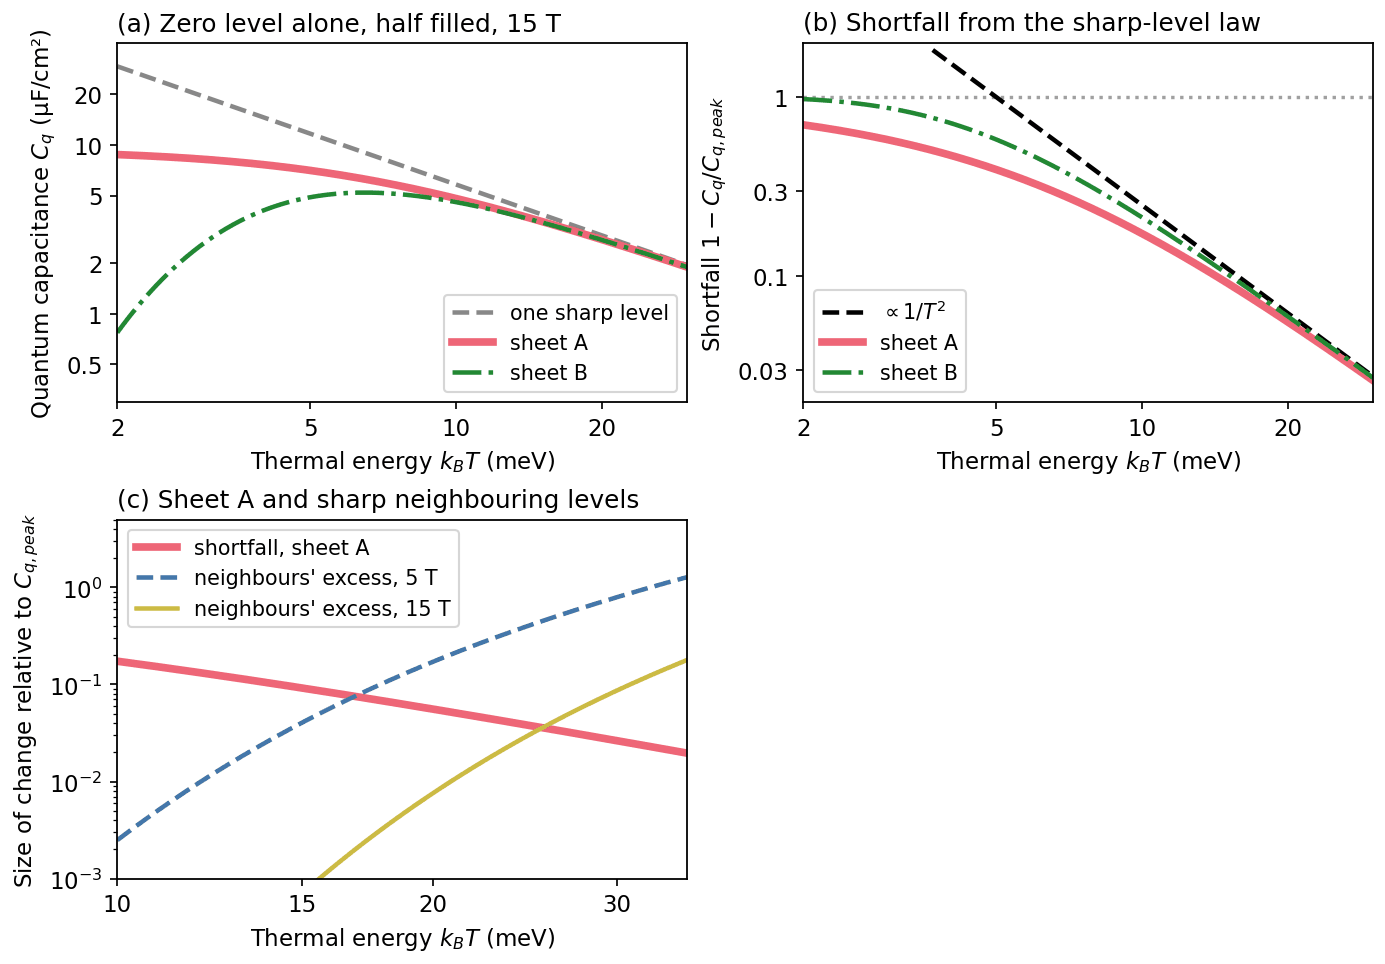

**Prediction: lower the field from 15 T to 7.5 T, and the green maximum in panel (a) will reveal how the splitting of sheet B depends on field.**

The curves are calculated for independent electrons in the zero Landau level of a graphene-like Dirac sheet. The quantum capacitance is $C_q=e^2\,\partial n/\partial\mu$, with $n$ the electron density and $\mu$ the chemical potential. Sheet A flattens on cooling, as a level with a smooth Gaussian spread should. Sheet B turns over, because its level consists of two sharp halves, a distance $\delta$ apart, with the chemical potential midway between them:

$$C_q\propto\frac{B}{T}\,\mathrm{sech}^2\!\left(\frac{\delta}{4k_BT}\right).$$

The present figure fixes $\delta$ at 15 T in two ways. In panel (b), the high-temperature shortfall tends to $(\delta/4k_BT)^2$, so the black dashed line reaches the dotted line at $k_BT=\delta/4$. That crossing lies at 5 meV, giving $\delta=20$ meV. In panel (a), setting the derivative of $C_q$ to zero puts the maximum at $k_BT^*=\delta/3.09$. Read the position of the green summit, multiply by 3.09, and the same splitting should come out.

What one field cannot supply is the exponent $p$ in $\delta\propto B^p$. Two cases show what the second field would add.

**If $p=0$.** A potential difference between the two sublattices of graphene would do this, since it splits the zero level by an amount independent of field. Halving $B$ then halves the number of states and changes nothing else. On the logarithmic axes of panel (a), the green curve drops rigidly by a factor of two, with its summit at the same thermal energy. The green curve in panel (b) does not move.

**If $p=1$.** Now $C_q$ depends on $B$ and $T$ only through $B/T$. The green curve in panel (a) slides rigidly to the left by a factor of two, and its summit arrives at $10/3.09\approx3.2$ meV with its height unchanged. Half the states give the same maximum capacitance, because the maximum is reached at half the temperature.

The left edge of panel (a) separates the cases most strongly. For $p=1$, the new value at 2 meV is the one now drawn at 4 meV. Compare those two points on the green curve: halving the field would *raise* the capacitance there about fivefold. For $p=0$ it would halve it. The two predictions therefore differ by a factor of about ten at 2 meV, while at the right edge they nearly merge, since both approach the same sharp-level law.

For any exponent between these cases,

$$k_BT^*\propto B^p,\qquad C_q(T^*)\propto B^{1-p}.$$

The horizontal shift of the summit thus gives $p$, and the vertical shift gives it again. A linear result would pose a further question: the spin Zeeman splitting with a g-factor of 2 is only 1.74 meV at 15 T, far below the splitting found here.

Neighbouring Landau levels should not disturb the test. Panel (c) shows their contribution for sharp levels, and the 7.5 T curve would run between the blue and yellow ones. At 10 meV even the blue curve is well below one percent, and the summit lies at lower thermal energy still.

Exchange is a more serious matter. For a sharp, unsplit level at 15 T and room temperature, estimates put its increase of $C_q$ at roughly 17 to 35%, and its influence grows on cooling. Comparing the two shifts need not expose it: if exchange and splitting energies scale with the same power of $B$, both shifts still give one exponent. The summit's height above the axis, measured against the grey line, is more telling. For independent electrons in two sharp halves, the green summit lies at 58% of the grey line directly above it, whatever $\delta$ and $B$ are. Mean-field exchange widens the splitting and so moves the summit to higher temperature, but it also makes adding electrons cheaper. The summit capacitance therefore falls less than the grey line does, and the fraction rises above 58%, however exchange scales with field. Only if the fraction is 58% at both fields can the summit's motion be assigned to the splitting alone.